\section*{A wrong attempt}

\textbf{Student.} My attempt at the spreading of a boron delta layer ends in a wrong variance and a wrong kurtosis, and I want to defend it line by line. The crystal is infinite, the depth $x$ is measured from the layer, and at $t=0$ every boron atom is substitutional and sits at $x=0$. A substitutional atom is immobile. Self-interstitials kick it out into a mobile state at the rate $g$. The mobile atom diffuses without drift, with coefficient $D_m$, and returns to a lattice site at the rate $r$. These three coefficients are uniform and constant, and the atoms move independently. I call the path from kick-out to recapture a flight, and I take the limit $r\to\infty$ at fixed migration length $\lambda=\sqrt{D_m/r}$, so that a flight has a length but takes no time.

\textbf{Lecturer.} Those premises define the model and the range of our results. As conventions, divide every concentration by the initial dose, and write the transform of a symmetric profile $f$ of unit area as
\begin{equation}
\hat f(k)=\int_{-\infty}^{\infty} f(x)\,e^{-ikx}\,dx
=1-\frac{k^2}{2}\langle x^2\rangle+\frac{k^4}{24}\langle x^4\rangle-\dots
\label{eq:conv}
\end{equation}
The variance is $\sigma^2=\langle x^2\rangle$ and the excess kurtosis is $\gamma=\langle x^4\rangle/\sigma^4-3$. For numbers, take an anneal at 600\,$^\circ$C with $gt$ equal to 0.1 and an assumed migration length of 10 nm. The temperature enters through $g$ and $\lambda$, and the lengths we compute belong to the model with this assumed value.

\textbf{Student.} I begin with one flight. Its duration $\tau$ has the density $re^{-r\tau}$, and diffusion for a time $\tau$ gives a Gaussian with transform $e^{-D_mk^2\tau}$. Averaging over $\tau$ gives the transform $\phi$ of the displacement, and inverting it gives the density $p_1$:
\begin{equation}
\phi(k)=\int_0^\infty re^{-r\tau}e^{-D_mk^2\tau}\,d\tau=\frac{1}{1+k^2\lambda^2},
\qquad
p_1(x)=\frac{e^{-|x|/\lambda}}{2\lambda}.
\label{eq:flight}
\end{equation}
Since flights take no time, the kick-outs of one atom form a Poisson process. The probability of $n$ flights is
\begin{equation}
P_n=e^{-\mu}\frac{\mu^n}{n!},\qquad \mu=gt .
\label{eq:poisson}
\end{equation}
Independent displacements multiply their transforms, so the density $p_n$ after $n$ flights has the transform $\phi^n$. I add up the atoms with one flight, two flights and so on, and take this sum for the transform of the profile:
\begin{equation}
A(k)=\sum_{n=1}^{\infty}P_n\phi^n=e^{-\mu}\left(e^{\mu\phi}-1\right)
\qquad\text{(wrong as the profile)}.
\label{eq:fault}
\end{equation}
Its area is $A(0)=q$, with $q=1-e^{-\mu}$. Equation~\eqref{eq:conv} needs unit area, so I use $\hat c_w=A/q$.

Expanding $\phi^n$ shows that $p_n$ has the second moment $2n\lambda^2$ and the fourth moment $12n(n+1)\lambda^4$. The Poisson averages of $n$ and $n(n+1)$ are $\mu$ and $\mu(\mu+2)$. After division by $q$ I obtain
\begin{equation}
\sigma_w^2=\frac{2\mu\lambda^2}{q},
\qquad
\gamma_w=\frac{3q(\mu+2)}{\mu}-3
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
In our setting that is a standard deviation of 14.5 nm and an excess kurtosis of 2.995. The density $p_1$ has excess kurtosis 3, so my answer has nearly the kurtosis of an exponential profile. How can that be wrong?

\section*{The symptom}

\textbf{Lecturer.} Let the anneal time go to zero. Then $q/\mu\to1$, and your variance becomes
\begin{equation}
\lim_{\mu\to0}\sigma_w^2=2\lambda^2 .
\label{eq:symptom}
\end{equation}
A layer that has not been annealed would have a standard deviation of 14.1 nm, whereas your initial condition gives it none.

\textbf{Student.} I object to that limit. I treated flights as instantaneous, so you cannot test me at times shorter than a flight.

\textbf{Lecturer.} Then keep $t$ as long as you like and let $g$ go to zero. Your formula contains the product $gt$, so it gives the same limit. Now no atom is ever kicked out, and your layer still broadens.

For a second test, cut the anneal into two equal halves. Kick-outs have no memory, so the displacements in the two halves are independent and their variances must add up to that of the whole. Your formula gives instead
\begin{equation}
\frac{2\sigma_w^2(\mu/2)}{\sigma_w^2(\mu)}=1+e^{-\mu/2},
\label{eq:halves}
\end{equation}
which is 1.95 in our setting. The same anneal thus has two different variances, depending on how we divide it on paper.

\section*{The faulty line}

\textbf{Student.} Both tests fail, but the flight distribution and the Poisson weights follow from the premises. Which line is left?

\textbf{Lecturer.} Equation~\eqref{eq:fault}, whose sum starts at $n=1$. An atom escapes kick-out with probability $P_0=e^{-\mu}$ and then stays at $x=0$. You dropped that fraction, which here is 90.5 per cent of the dose. The area of your sum already showed the loss: the model conserves boron, so the transform at $k=0$ has to be 1, and you found $q$, which is 0.0952.

\textbf{Student.} But an atom at $x=0$ contributes nothing to $x^2$ or to $x^4$. Leaving it out cannot change the moments.

\textbf{Lecturer.} It contributes nothing to the integrals of $x^2$ and $x^4$, but it counts in the number of atoms by which you divide them. Before normalising, you had the right integrals and too little boron. Dividing by $q$ restored the dose by multiplying the moved population, and so raised both moments by $1/q$. Your $c_w$ is the distribution of an atom on condition that it has made at least one flight. As $\mu\to0$ such an atom has made a single flight with probability tending to 1, which explains both your variance $2\lambda^2$ and your kurtosis near 3.

\section*{The mended derivation}

\textbf{Lecturer.} Restore the term $n=0$, whose density is $p_0=\delta(x)$ and whose transform is 1. The profile is
\begin{equation}
c(x,t)=e^{-\mu}\delta(x)+\sum_{n=1}^{\infty}P_n\,p_n(x),
\label{eq:profile}
\end{equation}
and the full exponential series gives
\begin{equation}
\hat c(k,t)=\sum_{n=0}^{\infty}P_n\phi^n=e^{-\mu(1-\phi)}
=\exp\!\left[-gt\,\frac{k^2\lambda^2}{1+k^2\lambda^2}\right].
\label{eq:right}
\end{equation}
This equals 1 at $k=0$, so the dose is conserved. It also equals 1 for every $k$ when $gt=0$, so the layer starts as a delta function. Its exponent is linear in $t$, so two half anneals multiply to the whole.

\textbf{Student.} That is my own counting argument with one more term. Can you get it without counting flights?

\textbf{Lecturer.} Write a balance at depth $x$. Atoms leave at the rate $gc$, and those kicked out at any depth $x'$ land at $x$ with density $p_1(x-x')$:
\begin{equation}
\frac{\partial c}{\partial t}=-gc+g\int_{-\infty}^{\infty}p_1(x-x')\,c(x',t)\,dx' .
\label{eq:balance}
\end{equation}
Its transform is $\partial_t\hat c=-g(1-\phi)\hat c$, and the solution with $\hat c(k,0)=1$ is Eq.~\eqref{eq:right}. Your sum obeys a different equation,
\begin{equation}
\frac{\partial A}{\partial t}=-g(1-\phi)A+g\phi\,e^{-gt}.
\label{eq:source}
\end{equation}
The extra source consists of first flights out of the population you discarded.

For the moments, expand the logarithm of Eq.~\eqref{eq:right} for $|k|\lambda<1$:
\begin{equation}
\ln\hat c=-\mu k^2\lambda^2+\mu k^4\lambda^4-\dots
=-\frac{\kappa_2k^2}{2}+\frac{\kappa_4k^4}{24}-\dots
\label{eq:cumulants}
\end{equation}
By Eq.~\eqref{eq:conv} the cumulants are $\kappa_2=\sigma^2$ and $\kappa_4=\langle x^4\rangle-3\sigma^4$. Comparing coefficients gives $\kappa_2=2\mu\lambda^2$ and $\kappa_4=24\mu\lambda^4$, and therefore
\begin{equation}
\sigma^2=2g\lambda^2t,
\qquad
\gamma=\frac{\kappa_4}{\kappa_2^2}=\frac{6}{gt}.
\label{eq:moments}
\end{equation}
The effective diffusivity, defined as $\sigma^2/(2t)$, is $g\lambda^2$.

\textbf{Student.} Now your kurtosis diverges as $gt\to0$. Why is that acceptable when my finite variance was not?

\textbf{Lecturer.} Both of my moments vanish in that limit, as the initial condition requires. The fourth moment falls as $24\mu\lambda^4$, while the squared variance falls as $4\mu^2\lambda^4$, so their ratio grows. The length of a flight stays of order $\lambda$, and it is the number of atoms making one that goes to zero.

\textbf{Student.} A large kurtosis does not prove that the tails are exponential, and your profile contains any number of flights.

\textbf{Lecturer.} Then we invert $\phi^n$. For $x>0$, close the contour in the upper half plane around the pole of order $n$ at $k=i/\lambda$; negative $x$ follows by symmetry. With $u=|x|/\lambda$, the residue gives
\begin{equation}
p_n(x)=p_1(x)\sum_{j=0}^{n-1}b_{nj}\frac{u^j}{j!},
\qquad
b_{nj}=\binom{2n-2-j}{n-1}\,2^{-(2n-2-j)} .
\label{eq:pn}
\end{equation}
Each $b_{nj}$ is a binomial probability and lies between 0 and 1. Also $1/j!\le\binom{n-1}{j}$, so the sum is at most $(1+u)^{n-1}$. Insert this bound in Eq.~\eqref{eq:profile} and factor out the term with one flight. For $x\ne0$,
\begin{equation}
c(x,t)=\mu e^{-\mu}\,\frac{e^{-|x|/\lambda}}{2\lambda}\,S,
\qquad
1\le S\le\frac{e^z-1}{z},
\qquad z=\mu(1+u).
\label{eq:tail}
\end{equation}
Both bounds on the factor $S$ tend to 1 as $z\to0$. The tails are therefore exponential, with decay length $\lambda$, wherever $gt\,(1+|x|/\lambda)\ll1$. In our setting, at $|x|$ equal to 30 nm, the series gives 1.10 for $S$, against an upper bound of 1.23.

\textbf{Student.} Suppose the initial layer has a finite width. There is then no delta function to restore, so does the objection not disappear?

\textbf{Lecturer.} Equation~\eqref{eq:balance} is linear and invariant under translation, so an initial profile $c_0$ evolves into its convolution with Eq.~\eqref{eq:profile}. The unmoved term becomes $e^{-\mu}c_0(x)$, with the same weight as before and the shape of the initial layer. Cumulants add under convolution. A Gaussian layer of variance $w^2$ thus acquires the variance $w^2+2\mu\lambda^2$ and the excess kurtosis $24\mu\lambda^4/(w^2+2\mu\lambda^2)^2$, which reduces to $6/\mu$ at $w=0$. Your version would still overstate the growth of the variance by $1/q$.

\section*{The size of the error}

\textbf{Student.} Away from the origin my profile is $c/q$, so on a logarithmic plot its slope is the same as yours. Which quantities do I actually get wrong?

\textbf{Lecturer.} The slope survives, and for that reason it cannot reveal the slip. The height of the tails is too large by $1/q$, and so is the fraction of the dose beyond any distance $L>0$. Integrating Eq.~\eqref{eq:pn} over both tails gives the right fraction,
\begin{equation}
Q(L)=\sum_{n=1}^{\infty}P_n\sum_{j=0}^{n-1}b_{nj}\,\frac{\Gamma(j+1,L/\lambda)}{j!},
\label{eq:beyond}
\end{equation}
where $\Gamma$ is the upper incomplete gamma function. For the delta layer with $gt$ equal to 0.1 and the assumed migration length, the two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Dose left at $x=0$ (per cent) & 0 & 90.5 \\
Variance (nm$^2$) & 210 & 20 \\
Standard deviation (nm) & 14.5 & 4.47 \\
Excess kurtosis & 2.995 & 60 \\
Dose beyond 30 nm, both sides (per cent) & 5.36 & 0.510 \\
\hline
\end{tabular}
\end{center}

Your variance, effective diffusivity and tail dose are too large by a factor of 10.5, and your standard deviation by a factor of 3.24. Your excess kurtosis is too small by a factor of 20.0. If you were handed the right variance and $gt$ and solved Eq.~\eqref{eq:wrong} for the migration length, you would obtain $\lambda\sqrt q$, which is 3.08 nm in place of 10 nm.

\textbf{Student.} The dropped fraction decays with time, so a long enough anneal should rescue my variance.

\textbf{Lecturer.} Its relative error is
\begin{equation}
\frac{\sigma_w^2-\sigma^2}{\sigma^2}=\frac{1}{e^{gt}-1},
\label{eq:error}
\end{equation}
which falls below 0.01 once $gt$ exceeds 4.62. That is outside the range $gt\ll1$ in which Eq.~\eqref{eq:tail} establishes exponential tails. Within that range the relative error grows as $1/(gt)$ when $gt$ decreases, because the atoms you dropped make up most of the layer.

The error in Eq.~\eqref{eq:error} shows as the gap between our two variances, plotted against $gt$ on logarithmic axes for the assumed migration length of 10 nm. As $gt$ decreases, the mended variance falls in proportion to it, while yours levels off at the variance of a single flight, $2\lambda^2$, which is 200 nm$^2$. The curves differ by a factor of 10.5 for our anneal and merge only when $gt$ is large enough for nearly every atom to have made a flight.

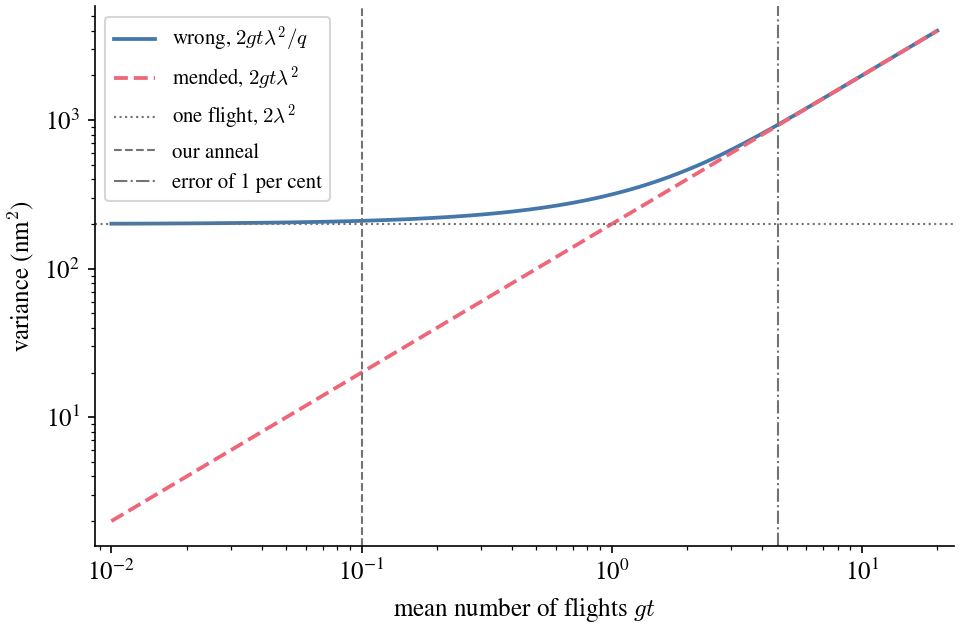

